## Appendix: Tilt of a coherent film on a vicinal (001) substrate

A coherent film on a miscut surface has (001) planes that are not parallel to those of the substrate if their spacing along the substrate's [001] direction differs from that of the substrate planes. The tilt follows from registry along the mean interface. Elasticity enters afterwards, to supply the film's plane spacing. The derivation keeps these two parts separate.

### 1. Premises and conventions

**Axes.** The unit vectors $\hat x,\hat y,\hat z$ are fixed to the substrate, with $\hat z$ along its [001] direction. The mean surface is miscut by $\alpha$, with $0<\alpha<90^\circ$, and descends towards $+\hat x$. Its outward normal and its direction of steepest descent are

$$
n=(\sin\alpha,\,0,\,\cos\alpha),\qquad t=(\cos\alpha,\,0,\,-\sin\alpha).
$$

The mean interface is spanned by $t$ and $\hat y$.

**Lattices.** The substrate is cubic with lattice parameter $a_s$ and is thick enough to be treated as a half-space. The unstrained film is cubic with lattice parameter $a_f$. The relative misfit is

$$
f=\frac{a_f-a_s}{a_s},
$$

so that $f<0$ means a film under tension.

**Homogeneity.** The film is laterally unbounded and is described by one uniform deformation. A substrate lattice vector $s$ corresponds to the film lattice vector $Fs$, where $F$ is a constant matrix with $\det F>0$.

**Coherence.** Corresponding sites of the two lattices stay within a bounded distance of each other along the whole interface. There are no misfit dislocations.

**Tilt.** The normal of the film's (001) planes is written as $(-\sin\delta,0,\cos\delta)$, with $|\delta|<90^\circ$. The surface normal lies at the angle $\alpha$ from $\hat z$ on the $+\hat x$ side. A positive $\delta$ therefore turns the film's plane normal away from the surface normal, and a negative $\delta$ turns it towards the surface normal.

**Spacing.** The length $a_\perp$ is the repeat distance of the film's (001) planes measured along the substrate's [001] direction, counted per cubic cell. The repeat distance measured along the film's own plane normal is called $d$.

### 2. What coherence imposes on the deformation

A substrate site near the stepped interface has the position $s=u+\eta n$. Here $u$ lies in the mean interface plane, and $\eta$ is bounded because the steps stay close to that plane. Up to a constant offset, the separation between this site and its film counterpart is

$$
(F-I)s=(F-I)u+\eta\,(F-I)n .
$$

The second term is bounded. If $(F-I)u$ were nonzero for some direction $u$, the first term would grow in proportion to the distance along that direction, contrary to coherence. Hence

$$
Fu=u\quad\text{for every }u\text{ in the mean interface plane.}
$$

The matrix $F-I$ thus annihilates the whole plane perpendicular to $n$. It is fixed by its action on $n$ alone, and with $b=(F-I)n$ it reads

$$
F=I+b\,n^{\mathsf T}. \tag{1}
$$

The vector $b$ is still free. The next section shows that the tilt law does not require its value.

### 3. The tilt law

The substrate's (001) planes, one per cubic cell, satisfy $\hat z\cdot s=m a_s$ with integer $m$. A film point $y=Fs$ belongs to the corresponding film plane when

$$
q\cdot y=m,\qquad q=\frac{1}{a_s}F^{-\mathsf T}\hat z .
$$

The vector $q$ is normal to the film planes. For any $u$ in the interface plane, $Fu=u$ gives

$$
q\cdot u=q\cdot Fu=\frac{1}{a_s}\hat z\cdot u .
$$

The difference $q-\hat z/a_s$ is therefore perpendicular to the interface plane, so it is parallel to $n$:

$$
q=\frac{\hat z}{a_s}+\kappa\,n. \tag{2}
$$

In components,

$$
q_x=\kappa\sin\alpha,\qquad q_y=0,\qquad q_z=\frac1{a_s}+\kappa\cos\alpha .
$$

Moving along $\hat z$ from one film plane to the next changes $q\cdot y$ by one. Hence $a_\perp=1/q_z$, with $q_z>0$ for the orientation chosen. The third component then gives

$$
\kappa\cos\alpha=\frac1{a_\perp}-\frac1{a_s}=-\frac{a_\perp-a_s}{a_\perp a_s}.
$$

The definition of $\delta$ means $\tan\delta=-q_x/q_z$. Inserting the components,

$$
\tan\delta=-\kappa\,a_\perp\sin\alpha
=-a_\perp\tan\alpha\left(-\frac{a_\perp-a_s}{a_\perp a_s}\right),
$$

and therefore

$$
\boxed{\;\tan\delta=\tan\alpha\;\frac{a_\perp-a_s}{a_s}\;} \tag{3}
$$

For $a_\perp>a_s$ the film's plane normal turns away from the surface normal. For $a_\perp<a_s$ it turns towards the surface normal. Equation (3) rests on homogeneity and coherence, and no elastic constant has been used.

**Spacing along the film's own normal.** Since $|q|=1/d$ and $q_z=|q|\cos\delta$,

$$
d=a_\perp\cos\delta .
$$

The component of equation (2) along $t$ contains no $\kappa$, because $n\cdot t=0$. It reads

$$
-\frac{\sin(\alpha+\delta)}{d}=-\frac{\sin\alpha}{a_s},
$$

so that

$$
\sin(\alpha+\delta)=\frac{d}{a_s}\sin\alpha. \tag{4}
$$

Equations (3) and (4) are the same law, written with the spacing along the substrate's [001] direction and with the spacing along the film's plane normal, respectively. The right side of equation (4) is positive, and $-90^\circ<\alpha+\delta<180^\circ$. It follows that $\alpha+\delta>0$: a film with $a_\perp<a_s$ turns its plane normal towards the surface normal without reaching it.

**Reading in terms of steps.** Let the steps have the height $a_s/2$, the distance between equivalent atomic planes of a zinc-blende crystal. The mean terrace width, measured horizontally, is

$$
L=\frac{a_s}{2\tan\alpha}.
$$

Take equivalent points on two neighbouring terraces. Film layer $k$ over the upper terrace continues as layer $k+1$ over the lower terrace, because one extra layer fills the step. Relative to the upper terrace, the height of this layer changes by

$$
\left[-\frac{a_s}{2}+(k+1)\frac{a_\perp}{2}\right]-k\frac{a_\perp}{2}=\frac{a_\perp-a_s}{2}.
$$

Dividing this rise by $L$ returns equation (3). A positive rise towards the descending side tips the plane normal towards $-\hat x$, which confirms the sign.

**Reading in diffraction.** With the factor $2\pi$ omitted, the $00l$ reciprocal-lattice vectors of substrate and film are $l\hat z/a_s$ and $lq$. By equation (2) they differ by $l\kappa n$. The two diffraction spots thus have the same component parallel to the surface and are separated along the surface normal. The angle between the two vectors is $|\delta|$.

### 4. The spacing from elastic equilibrium

To predict $a_\perp$ from the misfit, $b$ must be found. Three further premises are used: the strain is small enough for linear elasticity, the film has cubic elastic constants $C_{11},C_{12},C_{44}$ with a positive definite elastic energy, and its upper surface is parallel to the mean interface and free of traction. The axis $\hat x$ is now taken along [100].

**Strain.** The unstrained film vector corresponding to $s$ is $(1+f)s$. Relative to this state, the displacement gradient is

$$
\frac{F}{1+f}-I=\frac{b\,n^{\mathsf T}-fI}{1+f}.
$$

Let $\varepsilon'$ and $\sigma'$ denote strain and stress multiplied by $1+f$. This common factor does not alter the condition of zero traction. With $S=\sin\alpha$ and $C=\cos\alpha$,

$$
\varepsilon'_{xx}=b_xS-f,\quad \varepsilon'_{yy}=-f,\quad \varepsilon'_{zz}=b_zC-f,\quad
\varepsilon'_{xz}=\tfrac12(b_xC+b_zS).
$$

The remaining shears are $\varepsilon'_{xy}=b_yS/2$ and $\varepsilon'_{yz}=b_yC/2$.

**Stress.** With $K=C_{11}+2C_{12}$, Hooke's law for a cubic crystal gives

$$
\begin{aligned}
\sigma'_{xx}&=C_{11}b_xS+C_{12}b_zC-Kf,\\
\sigma'_{zz}&=C_{12}b_xS+C_{11}b_zC-Kf,\\
\sigma'_{xz}&=C_{44}(b_xC+b_zS).
\end{aligned}
$$

**Zero traction.** The $y$ component of $\sigma'n=0$ is $C_{44}b_y(S^2+C^2)=0$, so $b_y=0$. The other two components are

$$
\begin{aligned}
(C_{11}S^2+C_{44}C^2)\,b_x+(C_{12}+C_{44})SC\,b_z&=fKS,\\
(C_{12}+C_{44})SC\,b_x+(C_{44}S^2+C_{11}C^2)\,b_z&=fKC.
\end{aligned} \tag{5}
$$

The stress is uniform, so it satisfies the equilibrium equations inside the film. Its traction also vanishes on the interface, which leaves the substrate unstressed, as equation (1) presupposes.

Equations (5) are also the stationarity conditions of the elastic energy density with respect to $b_x$ and $b_z$. The quadratic form built from their coefficient matrix is twice the energy density of the strain $\tfrac12(bn^{\mathsf T}+nb^{\mathsf T})$. That strain is nonzero for $b\ne0$, so the matrix is positive definite. The solution is unique and minimises the energy.

**Solution.** The determinant of the system is

$$
D=C_{11}C_{44}+(C_{11}+C_{12})(C_{11}-C_{12}-2C_{44})\,S^2C^2 ,
$$

and Cramer's rule gives

$$
\begin{aligned}
b_x&=\frac{fKS}{D}\left[C_{44}S^2+(C_{11}-C_{12}-C_{44})C^2\right],\\
b_z&=\frac{fKC}{D}\left[C_{44}C^2+(C_{11}-C_{12}-C_{44})S^2\right].
\end{aligned} \tag{6}
$$

**From $b$ to the spacing.** Multiplication by $I+bn^{\mathsf T}$ verifies the inverse

$$
F^{-1}=I-\frac{b\,n^{\mathsf T}}{1+n\cdot b}.
$$

Its transpose acting on $\hat z$ yields

$$
a_s q_z=1-\frac{b_zC}{1+n\cdot b}=\frac{1+b_xS}{1+b_xS+b_zC}.
$$

Since $a_\perp=1/q_z$,

$$
\frac{a_\perp-a_s}{a_s}=\frac{b_z\cos\alpha}{1+b_x\sin\alpha}. \tag{7}
$$

Equations (3), (6) and (7) together determine the tilt at any miscut within the stated premises.

### 5. Small miscut

In equations (6), $b_x$ is odd in $\alpha$ and $b_z$ is even. The right side of equation (7) is therefore even in $\alpha$, and its expansion about $\alpha=0$ has no linear term. At $\alpha=0$, $D=C_{11}C_{44}$, $b_x=0$ and $b_z=fK/C_{11}$. Hence

$$
a_\perp=a_\perp^{(0)}+O(\alpha^2),\qquad
a_\perp^{(0)}=a_s+\left(1+\frac{2C_{12}}{C_{11}}\right)(a_f-a_s), \tag{8}
$$

where $a_\perp^{(0)}$ is the spacing of the same film on an exactly oriented (001) surface. Substitution in equation (3) gives

$$
\tan\delta=\tan\alpha\left[\left(1+\frac{2C_{12}}{C_{11}}\right)f+O(\alpha^2)\right]. \tag{9}
$$

Positive definiteness requires $C_{11}>0$ and $K>0$, so the factor multiplying $f$ is positive. At sufficiently small miscut, a compressed film has $\delta>0$ and a film under tension has $\delta<0$.

The shear of the film cell does not enter at this order. The film's cell edge corresponding to [001] is

$$
Fa_s\hat z=a_s\,(b_x\cos\alpha,\,0,\,1+b_z\cos\alpha),
$$

whose direction depends on $b_x$. The angle $\delta$ describes the normal of the (001) planes, and by equation (7) $b_x$ affects it through the product $b_x\sin\alpha$, which is of order $\alpha^2$.

### 6. Numerical illustration: a film under tension

Consider a model of a GaAs$_{1-x}$P$_x$ film with $x=$ 0.1 on GaAs, miscut by $\alpha=$ 3° towards [100]. The lattice parameters are assumed to be 0.565 nm for GaAs and 0.545 nm for GaP, and linear interpolation between them is assumed for the alloy. Equations (6) depend on ratios of elastic constants, for which the assumed values are $C_{12}/C_{11}=$ 0.45 and $C_{44}/C_{11}=$ 0.5. The results below belong to this model.

**Misfit.** The interpolation gives

$$
a_f=(1-x)\,a_{\mathrm{GaAs}}+x\,a_{\mathrm{GaP}} ,
$$

that is, $a_f=$ 0.5630 nm. With $a_s=a_{\mathrm{GaAs}}$, the misfit is $f=$ −0.354 %. Its negative sign means tension.

**Small-miscut estimate.** Equation (8) gives $a_\perp^{(0)}=$ 0.56120 nm. Equation (3) with this spacing gives $\delta=$ −0.02020°.

**Full solution.** Equations (6) and (7) at the actual miscut give $a_\perp=$ 0.56121 nm. Equation (3) then yields

$\delta=$ −0.02016°.

The magnitudes of the two tilts differ by 0.16 % of the small-miscut estimate.

The miscut $\alpha$ is varied in the plot, which shows the tilt $\delta$ from the full solution and from the small-miscut estimate, with the composition held at $x=$ 0.1 and the lattice parameters and elastic ratios as above. The two curves nearly coincide at small miscut. At larger miscut the estimate keeps growing in magnitude, whereas the full tilt reaches a largest magnitude and then becomes weaker again.

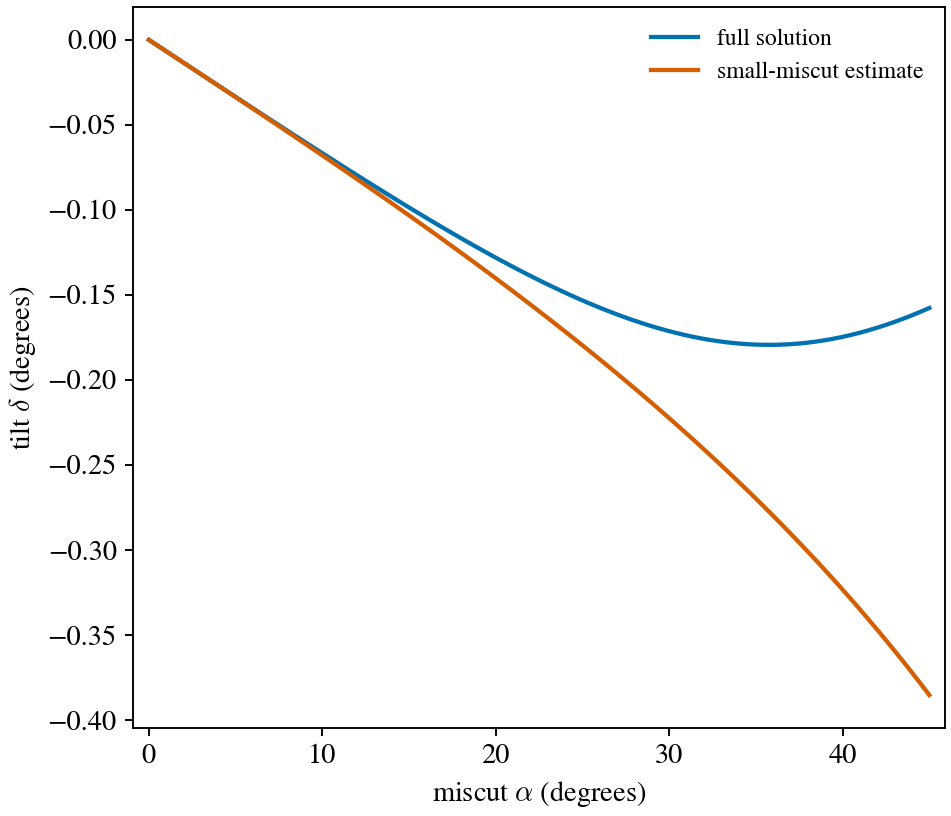

**Direction.** The tilt is negative, so the normal of the film's (001) planes turns towards the surface normal. The angle between these two normals is $\alpha+\delta=$ 2.9798°, compared with 3° for the substrate planes.

**Step picture.** For steps of height $a_s/2$, the mean terrace width is $L=$ 5.39 nm. Over each such width a film plane falls by $(a_s-a_\perp)/2=$ 0.00190 nm towards the descending side, and the ratio of this fall to $L$ reproduces $|\tan\delta|$.